\section*{Question}

\textbf{How much silane does a metal hexafluoride need in one ALD cycle, and how much hydrogen comes out?}

I am trying to write the net reaction for one cycle of atomic layer deposition (ALD) in which a hexafluoride $\mathrm{MF_6}$ and a silane are pulsed alternately and the film is the metal M. Suppose that the silicon leaves as a mixture of fluorosilanes, and that I know neither the surface intermediates nor how the reaction is divided between the two pulses. Can I still say how many silicon atoms are used per metal atom, and how many $\mathrm{H_2}$ molecules are released? Is it enough to assume that no silicon stays in the film? I would like to see the argument in full, with $\mathrm{WF_6}$ and $\mathrm{SiH_4}$ giving $\mathrm{SiF_4}$ as the example.

\section*{Answer}

Both numbers follow from the conservation of atoms once two ratios are given: the number $h$ of hydrogen atoms per silicon atom in the silane, and the mean number $b$ of fluorine atoms per silicon atom in the products. If all the silicon and all the fluorine leave as fluorosilanes, and the remaining hydrogen leaves as $\mathrm{H_2}$, each metal atom requires $6/b$ silicon atoms and releases $3(h-4+b)/b$ molecules of $\mathrm{H_2}$. The condition on the fluorine is separate from the condition on the silicon, as Section 6 shows by a counterexample.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item \emph{Reactants.} Two gases are consumed: the hexafluoride $\mathrm{MF_6}$ of a metal M, and an open-chain silane $\mathrm{Si}_n\mathrm{H}_{2n+2}$ with $n\ge 1$. No $\mathrm{H_2}$ is supplied.

\item \emph{Products.} The gaseous products are $\mathrm{H_2}$ and molecules $\mathrm{SiH}_{4-j}\mathrm{F}_j$ with one silicon atom and $j=0,1,2,3,4$. I call all members of this family fluorosilanes, including the one with $j=0$. In particular, no HF and no volatile compound of M is formed.

\item \emph{Steady cycle and pure film.} Each pulse runs to saturation, and the cycle ends with the surface termination with which it began. The solid, meaning the film together with everything adsorbed on it, holds the same numbers of Si, F and H atoms at the end of the cycle as at the start. What it has gained is metal.

\item \emph{Conservation.} The number of atoms of each element is conserved.
\end{enumerate}

The hydrogen content of the silane per silicon atom is
\begin{equation}
h=\frac{2n+2}{n}=2+\frac{2}{n},\qquad 2<h\le 4 ,
\label{eq:h}
\end{equation}
so that $h=4$ for $\mathrm{SiH_4}$ and $h=3$ for $\mathrm{Si_2H_6}$.

All counts are net counts: a molecule that passes through the reactor unchanged is counted neither as consumed nor as produced. When the silane is $\mathrm{SiH_4}$, this convention removes $j=0$ from the list of products. When $n\ge2$, $\mathrm{SiH_4}$ differs from the reactant and is allowed as a product. Counts are averages per cycle and need not be integers.

In one cycle, let $N>0$ be the number of $\mathrm{MF_6}$ molecules consumed, $X$ the number of silicon atoms in the silane consumed, $U_j$ the number of $\mathrm{SiH}_{4-j}\mathrm{F}_j$ molecules released, and $Y$ the number of $\mathrm{H_2}$ molecules released. Since $X$ counts atoms, the number of silane molecules consumed is $X/n$.

\subsection*{2. The product mixture enters through one average}

The hexafluoride brings in $6N$ fluorine atoms. By premise 3 the solid keeps none of them on balance, and by premise 2 their one way out is in fluorosilanes. At least one $U_j$ with $j\ge1$ is therefore positive, and we may define
\begin{equation}
U=\sum_{j=0}^{4}U_j,\qquad b=\frac{1}{U}\sum_{j=0}^{4}j\,U_j .
\label{eq:b}
\end{equation}
The number $b$ is a mean of the integers from 0 to 4 with non-negative weights, not all of them on $j=0$. Hence $0<b\le4$.

By this definition the fluorosilanes carry away $bU$ fluorine atoms. Each of them has one silicon atom, so they carry away $U$ silicon atoms. The number of hydrogen atoms in them is
\begin{equation}
\sum_{j=0}^{4}(4-j)\,U_j=4U-bU=(4-b)\,U .
\label{eq:Hmix}
\end{equation}
These three counts are those of $U$ molecules with the formula $\mathrm{SiH}_{4-b}\mathrm{F}_b$. This is the meaning of the statement that the silicon leaves as $\mathrm{SiH}_{4-b}\mathrm{F}_b$ on average. The replacement involves no approximation, because the atom content of each molecule is linear in $j$. Two mixtures with the same $U$ and the same $b$ give the same balances; for instance, equal amounts of $\mathrm{SiH_2F_2}$ and $\mathrm{SiF_4}$ count as $\mathrm{SiHF_3}$.

\subsection*{3. The balances and their solution}

By premise 4, for each element the atoms consumed from the gas equal the atoms released to the gas plus the gain of the solid.

For the metal, nothing is released (premise 2), so the solid gains $N$ atoms. Dividing a count by $N$ therefore gives the count per deposited metal atom:
\begin{equation}
x=\frac{X}{N},\qquad u=\frac{U}{N},\qquad y=\frac{Y}{N}.
\label{eq:per}
\end{equation}

For the other three elements the gain of the solid is zero (premise 3). Silicon enters in the silane and leaves in the fluorosilanes. Fluorine enters in the hexafluoride and leaves in the fluorosilanes. Hydrogen enters in the silane, $h$ atoms with each silicon atom, and leaves partly in the fluorosilanes, as counted in \eqref{eq:Hmix}, and partly as $\mathrm{H_2}$. Per metal atom this gives
\begin{align}
\text{Si:}\qquad x&=u, \label{eq:Si}\\
\text{F:}\qquad 6&=b\,u, \label{eq:F}\\
\text{H:}\qquad h\,x&=(4-b)\,u+2y. \label{eq:H}
\end{align}
For given $h$ and $b$ these are three linear equations in three unknowns:
\begin{equation}
\begin{pmatrix}1&-1&0\\ 0&b&0\\ h&-(4-b)&-2\end{pmatrix}
\begin{pmatrix}x\\ u\\ y\end{pmatrix}
=\begin{pmatrix}0\\ 6\\ 0\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The determinant is $-2b$, which is not zero because $b>0$. The solution therefore exists and is unique.

The fluorine balance \eqref{eq:F} gives $u=6/b$, and the silicon balance \eqref{eq:Si} then gives
\begin{equation}
\boxed{\;x=\frac{6}{b}\;}
\label{eq:x}
\end{equation}
silicon atoms per metal atom. The ratio $h$ does not appear: six fluorine atoms have to be removed, and each silicon atom removes $b$ of them.

Putting $u=x$ into the hydrogen balance \eqref{eq:H} and collecting the terms in $x$ gives
\begin{equation}
2y=\bigl[h-(4-b)\bigr]x=(h-4+b)\,x .
\label{eq:2y}
\end{equation}
The bracket is the hydrogen that a silicon atom brings in, less the hydrogen that it takes out. Inserting \eqref{eq:x} and dividing by two, we obtain
\begin{equation}
\boxed{\;y=\frac{3\,(h-4+b)}{b}\;}
\label{eq:y}
\end{equation}
molecules of $\mathrm{H_2}$ per metal atom. The net reaction of the cycle is thus
\begin{equation}
\mathrm{MF_6}+\frac{6}{nb}\,\mathrm{Si}_n\mathrm{H}_{2n+2}
\;\longrightarrow\;
\mathrm{M}+\frac{6}{b}\,\mathrm{SiH}_{4-b}\mathrm{F}_b+\frac{3(h-4+b)}{b}\,\mathrm{H_2}.
\label{eq:net}
\end{equation}
Each side has one metal atom, six fluorine atoms and $6/b$ silicon atoms. The left side has $6h/b$ hydrogen atoms, and the right side has $6(4-b)/b+6(h-4+b)/b=6h/b$. Equations \eqref{eq:x}, \eqref{eq:y} and \eqref{eq:net} hold under premises 1 to 4; no rate constant and no surface intermediate was used to obtain them.

\subsection*{4. Consequences}

\paragraph{The allowed range of $b$.}
No $\mathrm{H_2}$ is supplied, so $y\ge0$, which by \eqref{eq:y} is equivalent to $b\ge4-h$. For $n\ge2$, equation \eqref{eq:h} gives $4-h=2-2/n\ge1$. For $n=1$ the bound $4-h$ is zero, but then $U_0=0$ by the counting convention, so that $b\ge1$. Both cases are contained in
\begin{equation}
\max(1,\,4-h)\le b\le4 .
\label{eq:range}
\end{equation}
It follows from \eqref{eq:x} that $3/2\le x\le6$. The smallest silicon demand, $3/2$ atoms per metal atom, belongs to $b=4$, where every fluorosilane molecule is $\mathrm{SiF_4}$.

Within this range the balances leave $b$ free. Any such $b$ can be written as $j+t$, with $j$ equal to 1, 2 or 3 and $0\le t\le1$. The mixture $U_j=(1-t)U$, $U_{j+1}=tU$ then has the mean $b$ and satisfies all the balances with non-negative amounts. The value of $b$ is therefore an input to the result, which conservation does not supply.

\paragraph{How the hydrogen yield depends on $b$.}
Equation \eqref{eq:y} can be rearranged and differentiated at fixed $h$:
\begin{equation}
y=3-\frac{3(4-h)}{b}=3-\frac{4-h}{2}\,x,
\qquad
\frac{\partial y}{\partial b}=\frac{3(4-h)}{b^2}.
\label{eq:yalt}
\end{equation}
For $\mathrm{SiH_4}$, with $h=4$, the yield is $y=3$ whatever the mixture of fluorosilanes. For the longer chains, with $h<4$, the yield rises with $b$, from zero at $b=4-h$ to $3h/4$ at $b=4$. For $\mathrm{Si_2H_6}$, the choices $b=3$ and $b=4$ in \eqref{eq:net} give
\begin{align}
\mathrm{MF_6}+\mathrm{Si_2H_6}&\longrightarrow\mathrm{M}+2\,\mathrm{SiHF_3}+2\,\mathrm{H_2},
\label{eq:di3}\\
4\,\mathrm{MF_6}+3\,\mathrm{Si_2H_6}&\longrightarrow4\,\mathrm{M}+6\,\mathrm{SiF_4}+9\,\mathrm{H_2},
\label{eq:di4}
\end{align}
where the second equation has been multiplied by four to clear the fractions.

The hydrogen yield $y$ of \eqref{eq:y} is plotted against $b$ for the first three silanes, with $h=4$, $3$ and $8/3$. It stays at 3 for $\mathrm{SiH_4}$, while it rises from zero at $b=1$ to $9/4$ at $b=4$ for $\mathrm{Si_2H_6}$, and from zero at $b=4/3$ to 2 at $b=4$ for $\mathrm{Si_3H_8}$. The part of the last curve below $y=0$ would require a supply of $\mathrm{H_2}$ and is excluded by \eqref{eq:range}.

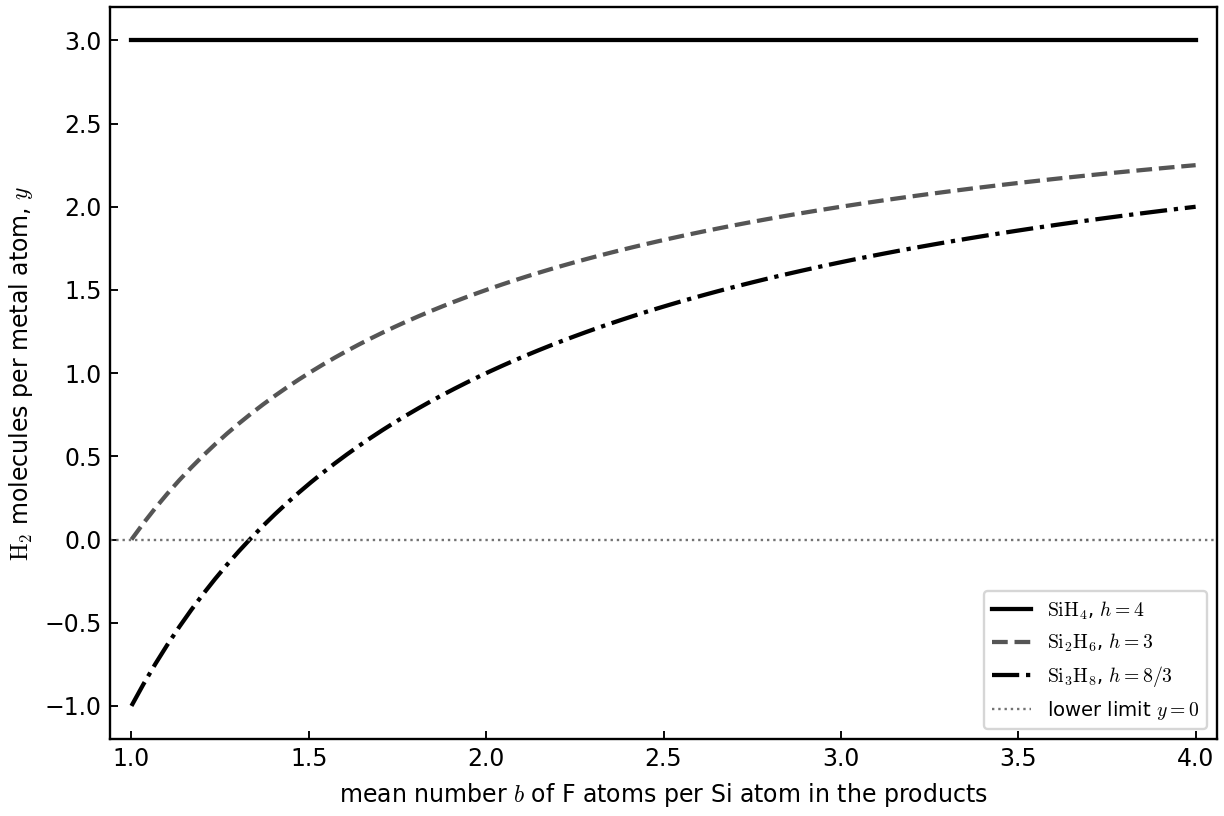

\paragraph{Finding $b$ from the products.}
Since $x=u$, equation \eqref{eq:2y} can be solved for $b$ in terms of the ratio of the two kinds of product:
\begin{equation}
b=4-h+\frac{2y}{u}=4-h+\frac{2Y}{U}.
\label{eq:inv}
\end{equation}
The numbers of $\mathrm{H_2}$ and fluorosilane molecules released over a whole cycle thus fix $b$, without knowledge of $N$.

\paragraph{Bonds and electrons.}
An open chain of $n$ silicon atoms has $n-1$ Si--Si bonds, and the products have none. The number of such bonds lost per metal atom is
\begin{equation}
z=\frac{x}{n}\,(n-1)=\frac{4-h}{2}\,x ,
\label{eq:z}
\end{equation}
where the second form uses $1-1/n=(4-h)/2$ from \eqref{eq:h}. Comparison with \eqref{eq:yalt} gives
\begin{equation}
y+z=3 .
\label{eq:three}
\end{equation}
Each Si--Si bond consumed lowers the hydrogen yield by one molecule.

To read \eqref{eq:three} as an electron count, assign the formal oxidation number $-1$ to fluorine and to hydrogen bound to silicon, and zero to the atoms of $\mathrm{H_2}$ and of the metal film. Neutrality of each molecule then gives $+6$ for M in $\mathrm{MF_6}$, a mean of $+h$ for silicon in the silane, and $+4$ for silicon in each fluorosilane. The metal atom takes up six electrons. The silicon atoms give up $(4-h)x=2z$, and the hydrogen atoms that end in $\mathrm{H_2}$ give up $2y$. Their sum is six by \eqref{eq:three}. With $\mathrm{SiH_4}$ we have $z=0$, so in this convention all six electrons come from hydrogen.

\paragraph{The number of gas molecules.}
Per metal atom, the cycle consumes $1+x/n$ gas molecules and releases $x+y$. By \eqref{eq:z} and \eqref{eq:three} the net gain is
\begin{equation}
\Delta\nu=x+y-1-\frac{x}{n}=z+y-1=2 .
\label{eq:dnu}
\end{equation}
The gas gains two molecules per deposited metal atom, for every chain length $n$ and every allowed $b$. The net change in the number of gas molecules therefore measures the amount of metal deposited and carries no information on $b$.

\subsection*{5. The division between the two pulses drops out}

Call the silane pulse A and the hexafluoride pulse B, each taken together with the purge that follows it. Assume that the purges keep the reactants apart, so that the silane is consumed in A and the hexafluoride in B. All amounts are again divided by $N$.

During A, let the solid gain $\sigma$ silicon atoms and $\eta$ hydrogen atoms and lose $\varphi$ fluorine atoms. By premise 3, pulse B reverses these three changes. Let pulse A release $u_A$ fluorosilane molecules of mean fluorine content $b_A$ together with $y_A$ molecules of $\mathrm{H_2}$, and define $u_B$, $b_B$ and $y_B$ in the same way. The silicon, fluorine and hydrogen balances for A are
\begin{equation}
x=u_A+\sigma,\qquad \varphi=b_Au_A,\qquad hx=(4-b_A)u_A+2y_A+\eta .
\label{eq:A}
\end{equation}
In B, the sources are the hexafluoride and the silicon and hydrogen left by A, and $\varphi$ fluorine atoms return to the surface:
\begin{equation}
\sigma=u_B,\qquad 6=b_Bu_B+\varphi,\qquad \eta=(4-b_B)u_B+2y_B .
\label{eq:B}
\end{equation}
Eliminating $\sigma$, $\varphi$ and $\eta$ between \eqref{eq:A} and \eqref{eq:B} leaves
\begin{align}
x&=u_A+u_B,\qquad 6=b_Au_A+b_Bu_B, \label{eq:sum1}\\
hx&=4(u_A+u_B)-(b_Au_A+b_Bu_B)+2(y_A+y_B). \label{eq:sum2}
\end{align}
The totals for the cycle are $u=u_A+u_B$ and $y=y_A+y_B$, and definition \eqref{eq:b} gives $bu=b_Au_A+b_Bu_B$. With these, \eqref{eq:sum1} and \eqref{eq:sum2} are the balances \eqref{eq:Si} to \eqref{eq:H}. At a given $b$, the totals are therefore independent of the composition of the intermediate surface.

The yields of the separate pulses do depend on that composition. Solving the hydrogen balances in \eqref{eq:A} and \eqref{eq:B}, and using the silicon and fluorine balances to remove $u_A$, $u_B$, $b_A$ and $b_B$, gives
\begin{equation}
y_A=\frac{hx-4(x-\sigma)+\varphi-\eta}{2},\qquad
y_B=\frac{\eta-4\sigma+6-\varphi}{2}.
\label{eq:yAB}
\end{equation}
Their sum is $3-(4-h)x/2$, in agreement with \eqref{eq:yalt}.

\subsection*{6. What changes if HF forms or the solid keeps other atoms}

Now relax premises 2 and 3, and count over any run of whole cycles in which some fluorinated silane is released, so that $b>0$. Per metal atom, let $q$ molecules of HF be released, and let the solid gain $s$ silicon, $f$ fluorine and $r$ hydrogen atoms. The balances become
\begin{equation}
x=u+s,\qquad 6=bu+q+f,\qquad hx=(4-b)u+2y+q+r .
\label{eq:gen}
\end{equation}
The second gives $u=(6-q-f)/b$. The first then gives $x$, and the third gives $2y=(h-4+b)u+hs-q-r$. Thus
\begin{equation}
x=\frac{6-q-f}{b}+s,\qquad
y=\frac{(h-4+b)(6-q-f)}{2b}+\frac{hs-q-r}{2}.
\label{eq:gensol}
\end{equation}
For $q=s=f=r=0$ these reduce to \eqref{eq:x} and \eqref{eq:y}.

\paragraph{A pure film with HF among the products.}
With $s=f=r=0$, all the silicon still leaves as fluorosilanes, but
\begin{equation}
x=\frac{6-q}{b},\qquad y=\frac{3(h-4+b)}{b}-\frac{h-4+2b}{2b}\,q .
\label{eq:HF}
\end{equation}
For $\mathrm{SiH_4}$ the second relation is $y=3-q$. Taking $b=4$ and $q=3$ gives the balanced equation
\begin{equation}
4\,\mathrm{MF_6}+3\,\mathrm{SiH_4}\longrightarrow4\,\mathrm{M}+3\,\mathrm{SiF_4}+12\,\mathrm{HF}.
\label{eq:counter}
\end{equation}
Here the film is pure metal and all the silicon leaves as $\mathrm{SiF_4}$, yet $x=3/4$ and $y=0$, whereas \eqref{eq:x} and \eqref{eq:y} give $3/2$ and 3. So it is not enough to assume that no silicon stays in the film: the absence of HF is a premise of its own.

\paragraph{A run that includes nucleation.}
Let $q=0$, but let the run start from a surface that differs from the steady termination. Subtracting \eqref{eq:x} and \eqref{eq:y} from \eqref{eq:gensol} gives the deviations
\begin{equation}
\delta x=s-\frac{f}{b},\qquad
\delta y=\frac12\left[hs-r-\Bigl(1-\frac{4-h}{b}\Bigr)f\right].
\label{eq:dev}
\end{equation}
Suppose that the numbers of Si, F and H atoms in the solid each change by at most a fixed amount $C$, however long the run, and that the mean over the run satisfies $b\ge1$. If the run deposits $N_{\mathrm{tot}}$ metal atoms, then $|s|$, $|f|$ and $|r|$ are each at most $C/N_{\mathrm{tot}}$. Since $0\le(4-h)/b<2$, the factor multiplying $f$ in $\delta y$ has a magnitude of at most one. The triangle inequality, with $h\le4$, then gives
\begin{equation}
|\delta x|\le\frac{2C}{N_{\mathrm{tot}}},\qquad |\delta y|\le\frac{3C}{N_{\mathrm{tot}}}.
\label{eq:bound}
\end{equation}
Under these conditions the averages over the run approach \eqref{eq:x} and \eqref{eq:y} as the deposited amount grows.

\subsection*{7. Numerical illustration: $\mathrm{WF_6}$ and $\mathrm{SiH_4}$ giving $\mathrm{SiF_4}$}

Return to premises 1 to 4, with $\mathrm{M}=\mathrm{W}$, $n=1$, $h=4$ and $b=4$. Equations \eqref{eq:x} and \eqref{eq:y} give $x=3/2$ and $y=3$, and twice the net reaction \eqref{eq:net} is
\begin{equation}
2\,\mathrm{WF_6}+3\,\mathrm{SiH_4}\longrightarrow2\,\mathrm{W}+3\,\mathrm{SiF_4}+6\,\mathrm{H_2}.
\label{eq:W}
\end{equation}

The balances fix ratios, and absolute amounts need the metal gain per cycle. Take a model film with an assumed gain $\Gamma$ of 4 atoms per nm$^2$ per cycle and an assumed number density $\rho$ of 60 atoms per nm$^3$. The absolute amounts below belong to this model. Its growth per cycle is $\Gamma/\rho$, or 0.0667 nm.

The number of molecules of each species per unit area is $\Gamma$ times its coefficient in \eqref{eq:net}, and the mass per unit area is that number times the molecular mass. With the given atomic masses 183.84 amu for W, 28.085 amu for Si, 18.998 amu for F and 1.008 amu for H, one cycle has the following budget.

\begin{center}
\begin{tabular}{llccc}
\hline
Species & Role & Per W atom & Number (nm$^{-2}$) & Mass (ng/cm$^2$)\\
\hline
$\mathrm{WF_6}$ & consumed & 1 & 4.0 & 197.8\\
$\mathrm{SiH_4}$ & consumed & $3/2$ & 6.0 & 32.0\\
W & deposited & 1 & 4.0 & 122.1\\
$\mathrm{SiF_4}$ & released & $3/2$ & 6.0 & 103.7\\
$\mathrm{H_2}$ & released & 3 & 12.0 & 4.0\\
\hline
\end{tabular}
\end{center}

The mass consumed is 229.8 ng/cm$^2$, and the mass deposited plus the mass released is 229.8 ng/cm$^2$, as conservation requires.

To express the amounts as pressures, take a coated area $S$ of 700 cm$^2$, and let the gases be ideal and held in a volume $V$ of 0.01 m$^3$ at a temperature $T$ of 500 K. With $N=\Gamma S$ and Boltzmann's constant $k_{\mathrm B}$, one gas molecule per deposited atom corresponds to the pressure
\begin{equation}
p_1=\frac{\Gamma S\,k_{\mathrm B}T}{V},
\label{eq:p}
\end{equation}
which is 0.193 Pa. The reactants consumed in one cycle amount to $(1+x)p_1$, or 0.483 Pa. The products amount to 0.290 Pa of $\mathrm{SiF_4}$ and 0.580 Pa of $\mathrm{H_2}$, together 0.870 Pa. The excess of products over reactants is 0.387 Pa, which is $2p_1$, as \eqref{eq:dnu} requires.

To divide the cycle into its pulses, assume a model intermediate surface for which the fluorine loss $\varphi$ is 2 and the hydrogen gain $\eta$ is 2 per deposited atom. Every fluorosilane molecule is $\mathrm{SiF_4}$, so $b_A=b_B=4$, and \eqref{eq:A} and \eqref{eq:B} give $u_A=\varphi/4$ and $u_B=\sigma=(6-\varphi)/4$. The hydrogen yields follow from \eqref{eq:yAB}. Per nm$^2$, the silane pulse then releases 2.0 molecules of $\mathrm{SiF_4}$ and 8.0 of $\mathrm{H_2}$, and the hexafluoride pulse releases 4.0 molecules of $\mathrm{SiF_4}$ and 4.0 of $\mathrm{H_2}$.

The ratio of $\mathrm{H_2}$ to $\mathrm{SiF_4}$ in this model is 4.0 in the silane pulse and 1.0 in the hexafluoride pulse. Summed over the cycle it is 2.0, for which \eqref{eq:inv} returns $b=4$, and the totals are those of \eqref{eq:W}: $3/2$ molecules of $\mathrm{SiH_4}$ consumed and 3 molecules of $\mathrm{H_2}$ released per tungsten atom.